\appendix
\section{Dissolution of an embedded level in the Friedrichs--Fano model}

\subsection{Model and premises}

A discrete state $|d\rangle$ of energy $E_0$ is coupled to a continuum of states $|\epsilon\rangle$ that fill a finite band $a\le\epsilon\le b$. The states are normalised by $\langle d|d\rangle=1$, $\langle d|\epsilon\rangle=0$ and $\langle\epsilon|\epsilon'\rangle=\delta(\epsilon-\epsilon')$. Time evolution is given by $e^{-iHt/\hbar}$, and the resolvent is defined as $(z-H)^{-1}$. The one-particle Hamiltonian is
\begin{equation}
H=E_0|d\rangle\langle d|+\int_a^b \epsilon\,|\epsilon\rangle\langle\epsilon|\,d\epsilon
+\int_a^b\Big[V(\epsilon)|\epsilon\rangle\langle d|+V^*(\epsilon)|d\rangle\langle\epsilon|\Big]d\epsilon .
\label{eq:H}
\end{equation}
It acts on vectors of finite norm,
\begin{equation}
|\psi\rangle=c\,|d\rangle+\int_a^b\phi(\epsilon)|\epsilon\rangle\,d\epsilon ,\qquad
\langle\psi|\psi\rangle=|c|^2+\int_a^b|\phi(\epsilon)|^2d\epsilon .
\label{eq:psi}
\end{equation}
With this normalisation $|V|^2$ has the dimension of an energy. We separate its strength from its shape by writing
\begin{equation}
|V(\epsilon)|^2=g\,w(\epsilon),\qquad \Delta(\epsilon)=\pi|V(\epsilon)|^2 ,
\label{eq:w}
\end{equation}
where $g>0$ is dimensionless and $w$ is a fixed function, set to zero outside the band. Weak coupling means $g\to0$ at fixed $w$ and $E_0$. Three premises are used.
\begin{itemize}
\item[(P1)] The level is embedded: $a<E_0<b$.
\item[(P2)] The function $w$ is positive for $a<\epsilon<b$, vanishes at both edges, and is H\"older continuous: $|w(\epsilon)-w(\epsilon')|\le C|\epsilon-\epsilon'|^\nu$ for some constant $C$ and some $0<\nu\le1$.
\item[(P3)] For some radius $R<\min(E_0-a,\,b-E_0)$, the function $w$ has a continuation $w(z)$ that is analytic in a neighbourhood of the closed disc $|z-E_0|\le R$.
\end{itemize}
The band is finite and $V$ is square integrable, so $H$ is bounded and self-adjoint. At $g=0$ the state $|d\rangle$ is an eigenvector whose eigenvalue lies inside the continuous spectrum.

In the Newns--Anderson model an adsorbate orbital $|d\rangle$ is coupled by matrix elements $V_k=\langle k|H|d\rangle$ to metal states $|k\rangle$ of energy $\epsilon_k$. We take the orbital to be orthogonal to the metal states and omit the interaction between electrons, so that each spin direction is a separate one-particle problem. For a continuous metal spectrum define
\begin{equation}
V(\epsilon)|\epsilon\rangle=\sum_k V_k\,\delta(\epsilon-\epsilon_k)|k\rangle ,\qquad
|V(\epsilon)|^2=\sum_k|V_k|^2\delta(\epsilon-\epsilon_k).
\label{eq:NA}
\end{equation}
The second relation gives $|\epsilon\rangle$ the normalisation stated above. Metal states of energy $\epsilon$ that are orthogonal to $|\epsilon\rangle$ have no matrix element with $|d\rangle$ and decouple. What remains is the Hamiltonian \eqref{eq:H}.

\subsection{The Green function of the level}

For non-real $z$ the resolvent exists, because $H$ is self-adjoint. The Green function of the level is $G(z)=\langle d|(z-H)^{-1}|d\rangle$. It equals the coefficient $c$ in the solution of $(z-H)|\psi\rangle=|d\rangle$. Inserting \eqref{eq:psi} and projecting on $\langle d|$ and on $\langle\epsilon|$ gives
\begin{equation}
(z-E_0)\,c-\int_a^bV^*(\epsilon)\phi(\epsilon)\,d\epsilon=1,\qquad
(z-\epsilon)\,\phi(\epsilon)-V(\epsilon)\,c=0 .
\label{eq:proj}
\end{equation}
The second equation yields $\phi(\epsilon)=cV(\epsilon)/(z-\epsilon)$, which is square integrable since $|z-\epsilon|\ge|\mathrm{Im}\,z|$. Substitution in the first equation gives, to all orders in the coupling,
\begin{equation}
G(z)=\frac{1}{D(z)},\qquad D(z)=z-E_0-\Sigma(z),\qquad
\Sigma(z)=\int_a^b\frac{|V(\epsilon)|^2}{z-\epsilon}\,d\epsilon .
\label{eq:G}
\end{equation}
The self-energy $\Sigma$ is analytic in the plane cut along $[a,b]$, which we call the first sheet, and it obeys $\Sigma(z^*)=\Sigma(z)^*$. The imaginary part of the denominator is
\begin{equation}
\mathrm{Im}\,D(z)=\mathrm{Im}\,z\left[1+\int_a^b\frac{|V(\epsilon)|^2}{|z-\epsilon|^2}\,d\epsilon\right].
\label{eq:ImD}
\end{equation}
The bracket is positive, so $G$ has no pole off the real axis on the first sheet.

By (P2), $w$ is H\"older continuous on the whole real line, the band edges included. The Plemelj--Privalov theorem then states that $\Sigma$ extends continuously to the real axis from either side, with the boundary values
\begin{equation}
\Sigma(E\pm i0)=\Lambda(E)\mp i\Delta(E),\qquad
\Lambda(E)=\mathrm{PV}\!\int_a^b\frac{|V(\epsilon)|^2}{E-\epsilon}\,d\epsilon .
\label{eq:bv}
\end{equation}
Here PV denotes the principal value, and the sign follows from $1/(x\pm i0)=\mathrm{PV}(1/x)\mp i\pi\delta(x)$. Both $\Lambda$ and $\Delta$ are continuous and proportional to $g$. Inside the band $\mathrm{Im}\,D(E\pm i0)=\pm\Delta(E)$ differs from zero, so the boundary values of $G$ are finite there.

\subsection{Disappearance of the eigenvalue}

An eigenvector of $H$ with real eigenvalue $E$ satisfies the homogeneous form of \eqref{eq:proj},
\begin{equation}
(E-E_0)\,c=\int_a^bV^*(\epsilon)\phi(\epsilon)\,d\epsilon ,\qquad
(E-\epsilon)\,\phi(\epsilon)=V(\epsilon)\,c .
\label{eq:eig}
\end{equation}
If $c=0$, the second equation forces $\phi$ to vanish almost everywhere, and the vector is zero. Hence $c\neq0$ and $\phi(\epsilon)=cV(\epsilon)/(E-\epsilon)$. A term proportional to $\delta(E-\epsilon)$ cannot be added, since it is not square integrable. The norm is
\begin{equation}
\langle\psi|\psi\rangle=|c|^2\left[1+\int_a^b\frac{|V(\epsilon)|^2}{(E-\epsilon)^2}\,d\epsilon\right].
\label{eq:norm}
\end{equation}
For $a<E<b$, premise (P2) bounds $|V|^2$ below by a positive constant in a neighbourhood of $E$, and the integral diverges. Thus for every $g>0$ the Hamiltonian has no eigenvalue in the interior of the band. At $E=E_0$ the same integral is the squared norm of the first-order Rayleigh--Schr\"odinger correction to $|d\rangle$, so that this correction is not a vector of the Hilbert space.

It remains to examine $E\ge b$ and $E\le a$. There the first of equations \eqref{eq:eig} becomes $D(E)=0$. Outside the band $D$ is real, with derivative
\begin{equation}
D'(E)=1+\int_a^b\frac{|V(\epsilon)|^2}{(E-\epsilon)^2}\,d\epsilon>0 ,
\label{eq:Dprime}
\end{equation}
and $D(E)\to\pm\infty$ as $E\to\pm\infty$. Consequently $D$ has one zero above the band if $D(b)<0$, and none if $D(b)\ge0$. Likewise it has one zero below the band if $D(a)>0$, and none if $D(a)\le0$. The edge values are
\begin{equation}
D(b)=b-E_0-gK_b,\qquad D(a)=a-E_0+gK_a ,
\end{equation}
with the positive constants
\begin{equation}
K_b=\int_a^b\frac{w(\epsilon)}{b-\epsilon}\,d\epsilon ,\qquad
K_a=\int_a^b\frac{w(\epsilon)}{\epsilon-a}\,d\epsilon .
\end{equation}
These are finite, because (P2) gives $w(\epsilon)\le C(b-\epsilon)^\nu$ and $w(\epsilon)\le C(\epsilon-a)^\nu$. Together with (P1) this defines a positive threshold,
\begin{equation}
g_c=\min\left(\frac{b-E_0}{K_b},\ \frac{E_0-a}{K_a}\right).
\label{eq:gc}
\end{equation}
For $0<g<g_c$ we have $D(b)>0$ and $D(a)<0$, which excludes zeros outside the band and at its edges. In this range $H$ has no eigenvalue at all. For $g>g_c$ at least one bound state lies outside the band, at an energy $E_B$ with $D(E_B)=0$. By \eqref{eq:norm} and \eqref{eq:Dprime}, its normalised eigenvector contains the level with the weight $|c|^2=1/D'(E_B)$, which is also the residue of $G$ at $E_B$.

\subsection{Spectral density and total weight}

Let $0<g<g_c$. Then $G$ is analytic off the band, continuous up to both sides of the cut including its ends, and of order $1/z$ at infinity. We apply Cauchy's formula to the region between a large circle and a loop around the cut. The circle contributes nothing in the limit of infinite radius, so that for $z$ outside the loop
\begin{equation}
G(z)=\frac{1}{2\pi i}\oint\frac{G(\zeta)}{z-\zeta}\,d\zeta ,
\end{equation}
with the loop traversed anticlockwise. When the loop is contracted onto the cut, it runs from $a$ to $b$ along the lower side and returns along the upper side. This gives
\begin{equation}
G(z)=\int_a^b\frac{\rho(E)}{z-E}\,dE ,\qquad
\rho(E)=\frac{G(E-i0)-G(E+i0)}{2\pi i}.
\label{eq:rep}
\end{equation}
The two boundary values are complex conjugates, so $\rho(E)=-\pi^{-1}\mathrm{Im}\,G(E+i0)$. Inserting \eqref{eq:bv} in \eqref{eq:G}, we find
\begin{equation}
\rho(E)=\frac1\pi\,\frac{\Delta(E)}{[E-E_0-\Lambda(E)]^2+\Delta(E)^2}.
\label{eq:rho}
\end{equation}
By the spectral theorem, $G$ is the Stieltjes transform of the spectral measure of $H$ in the state $|d\rangle$, and a finite measure is determined by its transform. That measure is therefore $\rho(E)\,dE$. The point mass that it had at $E_0$ for $g=0$ has been replaced by a continuous density, positive throughout the interior of the band.

The total weight follows from the behaviour at large $|z|$. Expanding the integrand of $\Sigma$ gives $\Sigma(z)=m/z+O(z^{-2})$, where $m=\int_a^b|V|^2d\epsilon$. Hence
\begin{equation}
G(z)=\frac1z+\frac{E_0}{z^2}+\frac{E_0^2+m}{z^3}+O(z^{-4}).
\end{equation}
In \eqref{eq:rep} the geometric series for $1/(z-E)$ converges uniformly on the band when $|z|>\max(|a|,|b|)$, and the coefficient of $z^{-n-1}$ is the $n$th moment of $\rho$. Comparison of the first three coefficients yields
\begin{equation}
\int_a^b\rho\,dE=1,\qquad
\int_a^bE\,\rho\,dE=E_0,\qquad
\int_a^b(E-E_0)^2\rho\,dE=m .
\label{eq:sum}
\end{equation}
The continuum thus carries the whole weight of the level, and the mean energy stays at $E_0$. If $g>g_c$ and neither $D(a)$ nor $D(b)$ vanishes, the contour also encloses the bound-state poles. Their residues add to the coefficient of $1/z$, and the first sum rule becomes
\begin{equation}
\int_a^b\rho\,dE+\sum_B\frac{1}{D'(E_B)}=1 .
\label{eq:sumB}
\end{equation}

\subsection{The pole on the second sheet}

Write $\Sigma(z)=g\,\sigma(z)$, so that $\sigma$ does not depend on $g$. According to \eqref{eq:bv}, its jump across the cut is $\sigma(E+i0)-\sigma(E-i0)=-2\pi i\,w(E)$. In the disc of premise (P3) we define
\begin{equation}
\sigma_+(z)=
\begin{cases}
\sigma(z), & \mathrm{Im}\,z>0,\\
\sigma(z+i0), & \mathrm{Im}\,z=0,\\
\sigma(z)-2\pi i\,w(z), & \mathrm{Im}\,z<0 .
\end{cases}
\label{eq:cont}
\end{equation}
The added term cancels the jump. The function $\sigma_+$ is therefore continuous in the disc and analytic in each half of it, and by Morera's theorem it is analytic in the whole disc. It is the continuation of $\sigma$ from above through the cut, and its values below the axis belong to the second sheet. The continued Green function is
\begin{equation}
G_+(z)=\frac{1}{D_+(z)},\qquad D_+(z)=z-E_0-g\,\sigma_+(z).
\end{equation}

Let $M$ be an upper bound of $|\sigma_+|$ on the closed disc, and suppose that $gM<R$. On the boundary circle $|g\sigma_+(z)|\le gM<R=|z-E_0|$. By Rouch\'e's theorem, $D_+$ has as many zeros inside the circle as $z-E_0$, counted with multiplicity. It thus has a single, simple zero $z_p$, which satisfies
\begin{equation}
z_p=E_0+g\,\sigma_+(z_p),\qquad |z_p-E_0|\le gM .
\label{eq:fix}
\end{equation}
This zero cannot lie above the real axis, by \eqref{eq:ImD}. It cannot lie on the axis, where $\mathrm{Im}\,D_+=\Delta>0$. Hence $\mathrm{Im}\,z_p<0$: the pole lies on the second sheet, and it tends to $E_0$ as $g\to0$.

To locate the pole we expand $\sigma_+$ about $E_0$. Cauchy's inequalities bound the $n$th Taylor coefficient by $M/R^n$. With $q=gM/R<1$, the inequality in \eqref{eq:fix} then gives
\begin{equation}
|\sigma_+(z_p)-\sigma_+(E_0)|\le M\sum_{n=1}^\infty q^n=\frac{Mq}{1-q}.
\end{equation}
We multiply by $g$, use the equation in \eqref{eq:fix}, and take $g\sigma_+(E_0)=\Lambda(E_0)-i\Delta(E_0)$ from \eqref{eq:bv}. The result is
\begin{equation}
|z_p-z_1|\le\frac{g^2M^2}{R-gM},
\label{eq:bound}
\end{equation}
where
\begin{equation}
z_1=E_0+\mathrm{PV}\!\int_a^b\frac{|V(\epsilon)|^2}{E_0-\epsilon}\,d\epsilon-i\pi|V(E_0)|^2 .
\label{eq:z1}
\end{equation}
The displacement $z_1-E_0$ is of first order in $g$, that is, of second order in $V$, and the remainder is of order $g^2$. In the real part, continuum states below $E_0$ push the level up and states above it push the level down.

The next term follows by inserting $z_p-E_0=g\sigma_+(E_0)+O(g^2)$ in the linear term of the Taylor series of $\sigma_+(z_p)$:
\begin{equation}
z_p=z_2+O(g^3),\qquad z_2=z_1+g^2\sigma_+(E_0)\,\sigma_+'(E_0).
\label{eq:z2}
\end{equation}
Since the zero is simple, the residue of $G_+$ at the pole is
\begin{equation}
Z=\frac{1}{1-g\,\sigma_+'(z_p)}=1+g\,\sigma_+'(E_0)+O(g^2).
\label{eq:Z}
\end{equation}
It is a complex number that tends to unity as $g\to0$, whereas the real weight in \eqref{eq:sum} equals unity throughout $0<g<g_c$.

\subsection{Line shape and decay at weak coupling}

Equation \eqref{eq:z1} shows that the shift and the width both scale with $g$. We therefore put $E=E_0+gx$ and write $\Lambda=g\ell$, with $\ell$ independent of $g$. Taking $\rho=0$ outside the band, we obtain from \eqref{eq:rho} the density in the variable $x$,
\begin{equation}
g\,\rho(E_0+gx)=\frac{w(E_0+gx)}{[x-\ell(E_0+gx)]^2+\pi^2w(E_0+gx)^2}.
\end{equation}
The functions $w$ and $\ell$ are continuous and $w(E_0)>0$. At each fixed $x$ the right side therefore converges, as $g\to0$, to a Lorentzian with centre $\ell(E_0)$ and half-width $\pi w(E_0)$. In the original variable this Lorentzian is
\begin{equation}
\rho_L(E)=\frac1\pi\,\frac{\Gamma/2}{(E-\mathrm{Re}\,z_1)^2+\Gamma^2/4},\qquad
\Gamma=2\pi|V(E_0)|^2 ,
\label{eq:lor}
\end{equation}
where $\Gamma=-2\,\mathrm{Im}\,z_1$ is the full width at half maximum. The scaled densities are non-negative and have unit integral by \eqref{eq:sum}, and their limit also has unit integral. Under these conditions Scheff\'e's lemma turns pointwise convergence into convergence in the integral norm. That norm is unchanged by the substitution $E=E_0+gx$, so
\begin{equation}
\eta(g)=\int_{-\infty}^{\infty}|\rho(E)-\rho_L(E)|\,dE\longrightarrow0\qquad(g\to0).
\label{eq:L1}
\end{equation}

A particle prepared in $|d\rangle$ at $t=0$ is found there at time $t$ with the amplitude
\begin{equation}
A(t)=\langle d|e^{-iHt/\hbar}|d\rangle=\int_a^b\rho(E)\,e^{-iEt/\hbar}\,dE .
\label{eq:A}
\end{equation}
Since $\rho$ is integrable, the Riemann--Lebesgue lemma gives $A(t)\to0$ as $t\to\infty$ for every $0<g<g_c$. For $t\ge0$ the corresponding transform of $\rho_L$ is found by closing the contour in the lower half-plane. The contour encloses the pole at $z_1$, and the transform equals $e^{-iz_1t/\hbar}$. Subtracting the two transforms, we find
\begin{equation}
\big|A(t)-e^{-iz_1t/\hbar}\big|\le\eta(g),\qquad
\big|\,|A(t)|^2-e^{-\Gamma t/\hbar}\big|\le2\eta(g).
\label{eq:decay}
\end{equation}
The second inequality follows from the first because both amplitudes have modulus at most one. The survival probability thus approaches an exponential, uniformly for $t\ge0$, with the golden-rule rate $\Gamma/\hbar=2\pi|V(E_0)|^2/\hbar$.

The general result can now be stated with its range. Under (P1) and (P2), for $0<g<g_c$, the Hamiltonian \eqref{eq:H} has no eigenvalue, and the level is spread over the band with the density \eqref{eq:rho} of unit total weight. If (P3) holds and $gM<R$, the continued Green function has a simple second-sheet pole, whose distance from the value \eqref{eq:z1} is bounded by \eqref{eq:bound}.

\subsection{Closed form for a semi-elliptic band}

We measure energies from the band centre, set $a=-W$ and $b=W$, and choose
\begin{equation}
w(\epsilon)=\frac1\pi\sqrt{W^2-\epsilon^2},\qquad \Delta(\epsilon)=g\sqrt{W^2-\epsilon^2}.
\label{eq:semi}
\end{equation}
The maximum of $\Delta$ is $gW$. Premise (P2) holds with $\nu=1/2$, and (P3) holds for any $R<W-|E_0|$. To evaluate $\sigma$, take $z$ real and larger than $W$ and substitute $\epsilon=W\cos\theta$. The identity $W^2\sin^2\theta=W^2-z^2+(z-W\cos\theta)(z+W\cos\theta)$ splits the integral into two parts:
\begin{equation}
\sigma(z)=\frac1\pi\int_0^\pi\frac{W^2\sin^2\theta}{z-W\cos\theta}\,d\theta
=z+\frac{W^2-z^2}{\pi}\int_0^\pi\frac{d\theta}{z-W\cos\theta}.
\end{equation}
The last integral equals $\pi/\sqrt{z^2-W^2}$. By analytic continuation, on the whole first sheet,
\begin{equation}
\sigma(z)=z-\sqrt{z^2-W^2},
\label{eq:sigsemi}
\end{equation}
where the root is cut along the band and behaves as $z$ at infinity. The edge values give $K_a=K_b=W$, so that \eqref{eq:gc} becomes $g_c=1-|E_0|/W$.

In the upper half-plane the root in \eqref{eq:sigsemi} equals $i\sqrt{W^2-z^2}$, where the new root is the principal one, with positive real part. The principal root is analytic across the interior of the band, and hence
\begin{equation}
\sigma_+(z)=z-i\sqrt{W^2-z^2},\qquad \Lambda(E)=gE\quad(|E|\le W).
\label{eq:sigplus}
\end{equation}
In the lower half-plane the first-sheet function is $z+i\sqrt{W^2-z^2}$. The difference between the two sheets is $-2\pi i\,w(z)$, as \eqref{eq:cont} requires. With $\kappa_0=\sqrt{W^2-E_0^2}$ we have $\sigma_+(E_0)=E_0-i\kappa_0$ and $\sigma_+'(E_0)=1+iE_0/\kappa_0$. Equations \eqref{eq:z1} and \eqref{eq:z2} become
\begin{equation}
z_1=E_0+g(E_0-i\kappa_0),\qquad
z_2=z_1+g^2\left(2E_0-i\,\frac{W^2-2E_0^2}{\kappa_0}\right).
\label{eq:z12}
\end{equation}

The full pole condition $D_+(z)=0$ reads
\begin{equation}
(1-g)z-E_0=-ig\sqrt{W^2-z^2}.
\label{eq:polecond}
\end{equation}
Squaring it gives the quadratic equation
\begin{equation}
(1-2g)z^2-2(1-g)E_0z+E_0^2+g^2W^2=0 .
\label{eq:quad}
\end{equation}
Its discriminant is $-4g^2\kappa^2$, where $\kappa^2=(1-2g)W^2-E_0^2$. We restrict the coupling to
\begin{equation}
0<g<g_*=\frac12\left(1-\frac{E_0^2}{W^2}\right),
\end{equation}
so that $\kappa$ can be taken real and positive and $1-2g>0$. Since $g_*=g_c(1+|E_0|/W)/2<g_c$, there is no bound state in this range. The roots of \eqref{eq:quad} are complex conjugates. The upper one is not a zero of $D_+$, by \eqref{eq:ImD}, and the lower one is
\begin{equation}
z_p=\frac{(1-g)E_0-ig\kappa}{1-2g}.
\label{eq:zp}
\end{equation}
Squaring discards the sign of the root, so this value must be checked in \eqref{eq:polecond}. That equation requires
\begin{equation}
\sqrt{W^2-z_p^2}=\frac{(1-g)\kappa+igE_0}{1-2g}.
\label{eq:root}
\end{equation}
The right side has a positive real part and is therefore the principal root, which confirms that \eqref{eq:zp} is the second-sheet pole. Its expansion through order $g^2$ reproduces \eqref{eq:z12}.

For the residue we differentiate, obtaining $D_+'(z)=1-g-igz/\sqrt{W^2-z^2}$. Equations \eqref{eq:zp} and \eqref{eq:root} give $(1-g)\sqrt{W^2-z_p^2}-igz_p=\kappa$, and therefore
\begin{equation}
Z=\frac{\sqrt{W^2-z_p^2}}{\kappa}=\frac{1-g+igE_0/\kappa}{1-2g}.
\label{eq:Zsemi}
\end{equation}
The denominator of \eqref{eq:rho} is now $[(1-g)E-E_0]^2+g^2(W^2-E^2)$, which is the left side of \eqref{eq:quad} at $z=E$. Factorising it over its two roots, we obtain
\begin{equation}
\rho(E)=\frac{g\sqrt{W^2-E^2}}{\pi(1-2g)\,|E-z_p|^2}.
\label{eq:rhosemi}
\end{equation}
The spectral density is a Lorentzian centred at $\mathrm{Re}\,z_p$, of half-width $|\mathrm{Im}\,z_p|$, multiplied by the semi-elliptic shape of the coupling.

\subsection{Numerical illustration: a Na 3s level in front of Al}

We let $|d\rangle$ represent the 3s orbital of a Na atom held at a fixed distance from the (100) face of an Al conductor, with the coupling \eqref{eq:semi}. The work function of Al(100) is $\Phi=4.31$~eV, a compiled value listed by Tran (2019). The remaining four parameters are assumed. The band has the half-width $W=6$~eV, and the Fermi level lies at $E_F=2$~eV above its centre. The maximum of $\Delta$ is $gW=0.3$~eV. The uncoupled level lies $B=4.0$~eV below the vacuum level, a value taken to include every shift other than that produced by $V$. The results that follow belong to this model and are not properties of real Na on Al.

The vacuum level is at $E_F+\Phi$, so that
\begin{equation}
E_0=E_F+\Phi-B=2.31\ \mathrm{eV}.
\end{equation}
The uncoupled level is inside the band, $0.31$~eV above the Fermi level. The coupling $g=0.050$ is smaller than both $g_*=0.426$ and $g_c=0.615$. The Hamiltonian therefore has no eigenvalue, and the pole is given by \eqref{eq:zp}. Equations \eqref{eq:z12} and \eqref{eq:zp} give the following positions, all in meV.
\begin{center}
\begin{tabular}{lccc}
\hline
 & $\mathrm{Re}\,z-E_0$ & $-\mathrm{Im}\,z$ & $|z-z_p|$\\
\hline
first order, $z_1$ & 115.5 & 276.9 & 17.7\\
second order, $z_2$ & 127.0 & 288.3 & 1.5\\
closed form, $z_p$ & 128.3 & 289.0 & 0\\
\hline
\end{tabular}
\end{center}
The shift is upward because the level lies above the band centre, where $\Lambda(E)=gE$ is positive. The residue \eqref{eq:Zsemi} is $Z=1.056+0.025\,i$.

To apply the general bound we choose $R=\tfrac34(W-E_0)=2.77$~eV. On the disc $|z|\le E_0+R$, so by \eqref{eq:sigplus} we may take $M=E_0+R+\sqrt{W^2+(E_0+R)^2}=12.9$~eV. The condition $gM<R$ is met, and \eqref{eq:bound} gives $|z_p-z_1|\le197$~meV. The tabulated distance satisfies this inequality.

The golden-rule width is $\Gamma=0.554$~eV, corresponding to a decay time $\hbar/\Gamma=1.19$~fs. At that time, quadrature of \eqref{eq:A} with the density \eqref{eq:rhosemi} gives the one-particle survival probability $|A|^2=0.391$, to be compared with the weak-coupling limit $e^{-1}=0.368$ from \eqref{eq:decay}.

At zero temperature the one-electron states below $E_F$ are filled and those above are empty. The occupation of the orbital per spin direction is then the weight of $\rho$ below the Fermi level. Quadrature of \eqref{eq:rhosemi} gives
\begin{equation}
\int_{-W}^{E_F}\rho\,dE=0.1925,\qquad
\int_{E_F}^{W}\rho\,dE=0.8075,
\end{equation}
and the two parts add to unity, as \eqref{eq:sum} requires. The model 3s level, which is sharp and empty at $g=0$, has dissolved into a resonance whose pole lies $0.438$~eV above the Fermi level, with $19.3$\% of its weight in occupied states.

The dissolution of the sharp level into a resonance is shown by the density \eqref{eq:rhosemi}, plotted near its peak for $g=0.050$, $W=6$~eV and $E_0=2.31$~eV together with the weak-coupling Lorentzian \eqref{eq:lor}. The peak lies above $E_0$, and the tail that extends below $E_F$ gives the occupation of the orbital. At this coupling the Lorentzian, of full width $\Gamma=0.554$~eV, already follows the closed form closely.

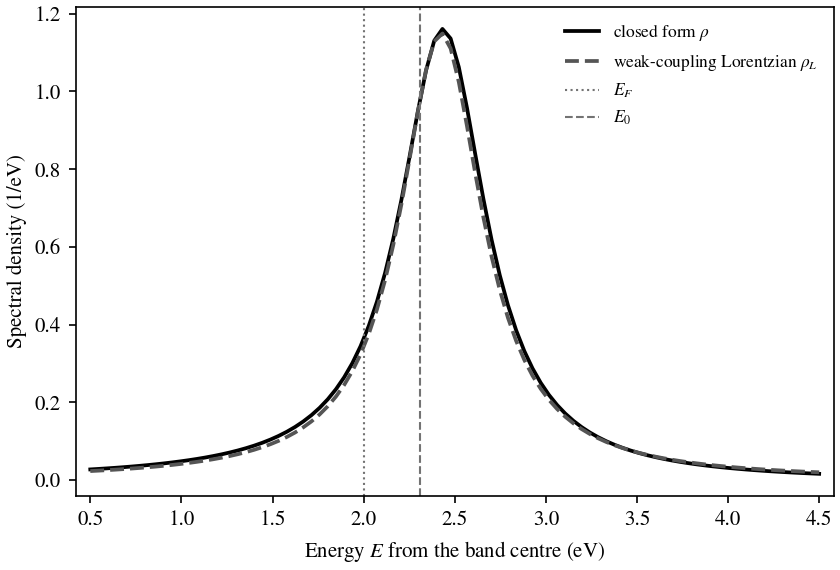

